Charge transfer between an adsorbed acceptor layer and graphene

RESULT

A molecular layer with an empty acceptor level is adsorbed on neutral graphene. Before any charge moves, the level lies an energy D > 0 below the Dirac point. The molecular plane is a distance d from the graphene plane, and the gap between them has permittivity ε. If the acceptor level is not filled completely, then in the limit of zero temperature the Fermi level of graphene ends up an energy E below its Dirac point, with

E = [√(1 + 4bD) − 1] / (2b),   b = e²d / (π ε ħ² v²).

The hole density in graphene, equal to the density of electrons on the molecules, is

p = E² / (π ħ² v²).

The level is not filled completely if the number N of acceptor molecules per area is larger than this p. If N ≤ p, every molecule takes one electron, and the hole density is N.

SYMBOLS AND CONVENTIONS

e is the positive elementary charge, so an electron carries −e. ħ is the reduced Planck constant, k the Boltzmann constant and T the temperature. v is the slope velocity of the graphene bands. ε is the absolute permittivity, that is, the relative permittivity times the vacuum value. Energies are electron energies, and their zero is the Dirac point of the graphene sheet, also after charging. E is counted positive downward: the Fermi level lies at −E. Densities are numbers per area. SI units are used in the electrostatics.

PREMISES

1. Near each of two Dirac points the bands of graphene are ε(q) = ±ħvq, where q is the magnitude of the wave vector measured from that point. Each band state has two spin orientations. The linear form holds over the whole energy range between −E and 0.

2. Without charge transfer graphene is neutral, with all states below the Dirac point filled and all states above it empty.

3. Each molecule can take at most one electron, into a sharp level at −D. Electrons can pass between the layers, so that equilibrium is reached, but the coupling neither broadens nor moves the levels.

4. The charge in each layer is treated as a uniform plane sheet. The interaction of the transferred charges is the classical energy of these two sheets.

5. The two layers together are neutral. There is no gate, no other charge and no applied field.

6. D, d, ε and v do not change with the amount of charge transferred.

PROOF

The proof writes the energy per area as a function of the number p of electrons moved per area, and minimises it over 0 ≤ p ≤ N. At zero temperature the state of lowest energy is the equilibrium state.

Step 1. Hole density and Fermi shift.

Claim: p = E² / (πħ²v²), or E = ħv√(πp).

For periodic boundary conditions on an area A, the allowed wave vectors have the density A/(4π²) in the plane of wave vectors. Two Dirac points and two spin orientations give a factor of 4. Removing p electrons per area at the lowest cost in band energy empties the highest filled states. These are the states of the lower band with q between 0 and some q₀. Their number per area is

p = 4 · πq₀² / (4π²) = q₀²/π.

The boundary between empty and filled states lies at −ħvq₀, so E = ħvq₀. Substituting q₀ = E/(ħv) gives the claim.

Step 2. Band energy of the holes.

Claim: removing p electrons per area and placing them at the Dirac energy costs K(p) = (2/3) ħv √π p^(3/2) per area.

An electron taken from −ħvq must be raised by ħvq to reach the energy zero. The sum over the emptied states is

K = 4 ∫₀^q₀ ħvq · 2πq dq / (4π²) = 2ħv q₀³ / (3π).

With q₀ = √(πp) this becomes the claim. Its derivative is

dK/dp = ħv√(πp) = E,

so the last electron removed costs the energy E.

Step 3. Electrostatic energy.

Claim: the charged layers store the energy e²p²d/(2ε) per area, and the electron energy at the molecules rises by e²pd/ε relative to graphene.

Graphene carries the charge density +ep and the molecular plane −ep. The pair is neutral and nothing else produces a field, so the displacement field vanishes outside the pair. Gauss's law for a flat box around a piece of the graphene sheet then gives the displacement ep in the gap, directed from graphene to the molecules. The electric field there is ep/ε.

Following this field over the distance d lowers the electrostatic potential by epd/ε. An electron has the potential energy −e times the potential, so its energy rises by e²pd/ε on the way from graphene to the molecules.

The field energy per area is the energy density times the thickness:

(1/2) ε (ep/ε)² d = e²p²d/(2ε).

Its derivative with respect to p is e²pd/ε, in agreement with the rise in electron energy. Because the displacement vanishes outside the pair, the permittivity of the surroundings does not enter.

Step 4. Minimum of the total energy.

Placing p electrons per area in the level at −D contributes −Dp. The total energy per area, relative to the uncharged layers, is

u(p) = (2/3) ħv √π p^(3/2) − Dp + e²p²d/(2ε).

Its derivative is

u′(p) = ħv√(πp) + e²pd/ε − D.

Both p-dependent terms grow with p, so u′ increases strictly. It starts at −D < 0 for p = 0 and grows without bound. It therefore has one zero, called p*. The energy falls for p < p* and rises for p > p*.

If N > p*, the minimum over 0 ≤ p ≤ N lies at p = p*, and some molecules stay neutral. This is the unsaturated case. If N ≤ p*, the energy falls over the whole permitted range up to N, so the minimum lies at p = N, and every molecule is charged.

Step 5. Solution in the unsaturated case.

At the minimum u′(p) = 0. Step 1 gives ħv√(πp) = E and p = E²/(πħ²v²). Hence

E + e²d E² / (πεħ²v²) − D = 0.

With the stated b this is

bE² + E − D = 0.

The product of its two roots is −D/b, which is negative, so one root is positive and the other negative. E is positive by construction, which selects

E = [−1 + √(1 + 4bD)] / (2b).

Step 1 then gives the hole density. This proves the result.

Step 6. Position of the acceptor level.

After the transfer the acceptor level lies at −D + e²pd/ε relative to the Dirac point. The condition u′(p) = 0 says that this equals −E. The partly filled level therefore coincides with the Fermi level. The initial offset D is divided into two parts: the band shift E and the electrostatic step

e²pd/ε = bE² = D − E.

CONSEQUENCES

Independence of coverage. N does not appear in the equation for E. Under the premises, adding molecules to an unsaturated layer leaves E and p unchanged, and lowers the average charge per molecule, −ep/N, in magnitude.

Threshold of saturation. Since u′ increases, the condition N > p* is equivalent to u′(N) > 0, that is, to

D < ħv√(πN) + e²Nd/ε.

For a given coverage this is the range of D in which the formula for E applies.

Form for small b. Multiplying numerator and denominator by √(1 + 4bD) + 1 gives

E = 2D / [1 + √(1 + 4bD)].

For b → 0 this tends to D: the electrostatic step vanishes and the Fermi level moves down to the original acceptor level. To first order in b, √(1 + 4bD) = 1 + 2bD, so

E = D/(1 + bD) = D − bD²,

where terms of order b² are dropped.

Form for large b. For bD → ∞ the same expression shows that E/D → 0. From the division of the offset,

p = ε(D − E)/(e²d),

so the ratio of p to εD/(e²d) tends to 1. This is the number of elementary charges per area that a plate capacitor of spacing d and permittivity ε takes up at the voltage D/e.

Equal division. The ratio E/D depends on the product bD alone. It equals 1/2 when √(1 + 4bD) = 3, hence when bD = 2. For a smaller product the band shift takes the larger part of D, and for a larger product the electrostatic step does.

bD is varied on a logarithmic axis in the figure, which shows the shares E/D and bE²/D of the offset for an unsaturated layer in the limit of zero temperature; no other parameter needs to be fixed. The band shift takes nearly the whole offset at the left end, the two curves cross at bD = 2, and the electrostatic step takes most of it at the right end.

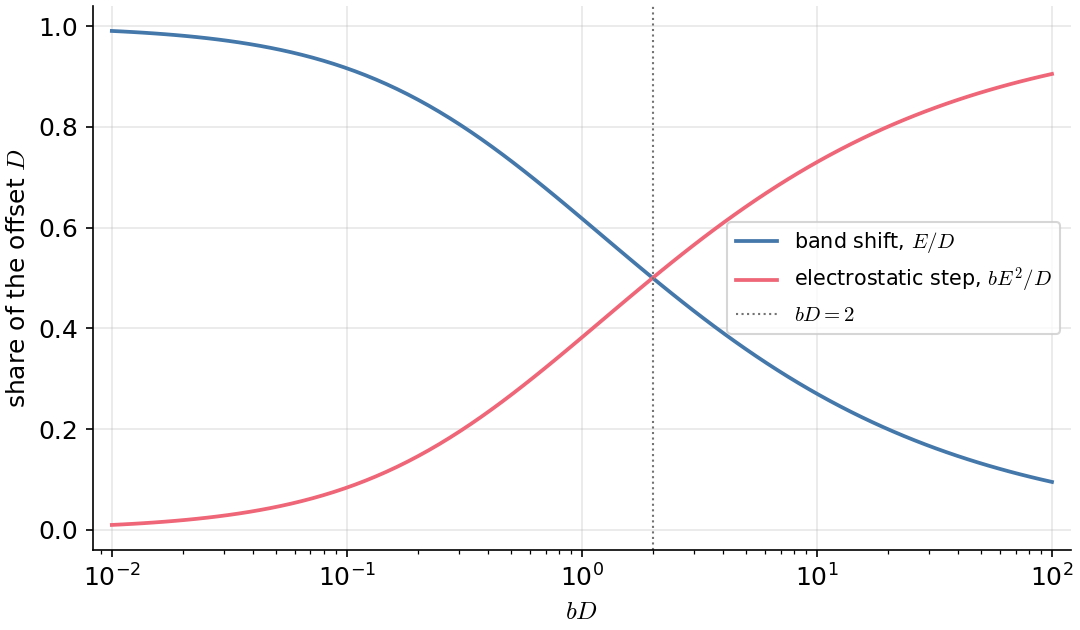

Response to the level position. Differentiating bE² + E − D = 0 at fixed b gives

dE/dD = 1/(1 + 2bE) = 1/√(1 + 4bD).

With dp/dE = 2E/(πħ²v²) it follows that

e² dp/dD = C₁/(1 + C₁/C₂),   C₁ = 2e²E/(πħ²v²),   C₂ = ε/d,

because C₁/C₂ = 2bE. The right side is the capacitance per area of C₁ and C₂ in series. C₁ stems from the density of band states and C₂ from the gap.

Response to the distance. Differentiating the same equation at fixed D gives

dE/db = −E²/(1 + 2bE).

Since p is proportional to E² and b is proportional to d,

d ln p / d ln d = −2bE/(1 + 2bE).

This exponent lies between −1 and 0. A larger distance lowers the transferred charge, but less than in inverse proportion.

LOW TEMPERATURE

Claim: if N > p*, the equilibrium at temperature T tends to the stated result as T → 0.

For this section two more premises are needed. The linear form of the bands holds at all energies. A neutral molecule has one state, and a charged molecule has two states of equal energy, which differ in the spin of the added electron. The premise of uniform sheets is kept.

Occupation of the molecules. Let n be the density of transferred electrons. The acceptor level lies at −D + e²nd/ε and the chemical potential at −E. The difference between them is

Δ = E + e²nd/ε − D.

The grand canonical weights of the neutral and the charged molecule are 1 and 2 exp(−Δ/kT). The ratio of charged to neutral molecules is n/(N − n), so

n/(N − n) = 2 exp(−Δ/kT).

Taking the logarithm gives the equilibrium condition

E + e²nd/ε − D = kT ln[2(N − n)/n].

Charge in graphene. Differentiating the count of Step 1 gives the density of band states 2t/(πħ²v²) at the distance t from the Dirac point, on either side. The density of holes below the Dirac point, h, and that of electrons above it, m, are

h = [2/(πħ²v²)] ∫₀^∞ t dt / [exp((t − E)/kT) + 1],
m = [2/(πħ²v²)] ∫₀^∞ t dt / [exp((t + E)/kT) + 1].

Neutrality requires n = h − m.

Let g(s) = 1/[exp(s/kT) + 1], so that g(−s) = 1 − g(s). In the integral for h, the part from 0 to E is written with t = E − s and the part above E with t = E + s:

∫₀^∞ t g(t − E) dt = E²/2 − ∫₀^E (E − s) g(s) ds + ∫₀^∞ (E + s) g(s) ds.

The last two terms combine to

∫₀^E 2s g(s) ds + ∫_E^∞ (E + s) g(s) ds.

The integral for m, with s = t + E, is ∫_E^∞ (s − E) g(s) ds. Adding the two integrals leaves

E²/2 + ∫₀^∞ 2s g(s) ds = E²/2 + π²(kT)²/6,

where ∫₀^∞ x dx/(eˣ + 1) = π²/12 has been used. Therefore

n = h + m − 2m = [E² + π²(kT)²/3]/(πħ²v²) − 2m.

For E ≥ 0, m lies between 0 and its value at E = 0, which is π²(kT)²/6 divided by πħ²v². So n differs from E²/(πħ²v²) by an amount between 0 and π(kT)²/(3ħ²v²). This amount vanishes as T → 0, and at fixed n > 0 the shift E tends to ħv√(πn).

Convergence. Since h increases and m decreases with E, the relation n = h − m makes E a strictly increasing function of n. Consider

G(n) = E(n) + e²nd/ε − D − kT ln[2(N − n)/n].

G increases strictly from −∞ at n → 0 to +∞ at n → N, so it has one zero, the equilibrium density. At any fixed n between 0 and N, G(n) tends to u′(n) as T → 0. Choose a small δ > 0 such that p* − δ > 0 and p* + δ < N. Then u′(p* − δ) < 0 < u′(p* + δ). At sufficiently low T, G has the same signs at these two points, and its zero lies between them. As δ can be chosen as small as desired, the equilibrium density tends to p*, and E tends to the value of Step 5. This proves the claim.

A bound on the electrons above the Dirac point is useful for numbers. Replacing 1/(eˣ + 1) by the larger e⁻ˣ gives

m < 2(kT)² exp(−E/kT)/(πħ²v²).

NUMERICAL ILLUSTRATION: BROMINE MOLECULES ON GRAPHENE

A model layer of bromine molecules lies on graphene at 10 K. All material parameters are assumed: an initial level offset D = 0.6 eV, a distance d = 0.35 nm, a relative permittivity 1 in the gap, a band velocity v = 10⁶ m/s, and a coverage N = 2 × 10¹⁴ cm⁻² of molecules. The numbers below are results of this model.

First, in the limit of zero temperature:

ħv = 0.658 eV nm
b = e²d/(πεħ²v²) = 4.65 eV⁻¹
bD = 2.79
√(1 + 4bD) = 3.49
E = [√(1 + 4bD) − 1]/(2b) = 0.267 eV
p = E²/(πħ²v²) = 5.25 × 10¹² cm⁻²

The density p is smaller than N, so the layer is unsaturated and the formula applies. On average each molecule holds p/N = 0.0263 electrons.

The electrostatic step is e²pd/ε = 0.333 eV. Together with E it restores the offset D. Here bD is larger than 2, and accordingly the electrostatic step is the larger part. Without this step the Fermi shift would equal D, and the hole density would be D²/(πħ²v²) = 2.64 × 10¹³ cm⁻². The exponent d ln p / d ln d is −0.713.

Next, the condition for finite temperature is solved at 10 K, where kT = 0.862 meV. The term 2m is omitted from n. By the bound above, it is less than 2.2 × 10⁻¹⁴⁰ times E²/(πħ²v²). The solution is a Fermi shift of 0.2684 eV, which is 1.06 meV larger than the value for zero temperature. The change is less than one hundredth of E.

In this model, the bromine layer therefore leaves graphene with a hole density of 5.25 × 10¹² cm⁻² in the limit of zero temperature, with the Fermi level 267 meV below the Dirac point.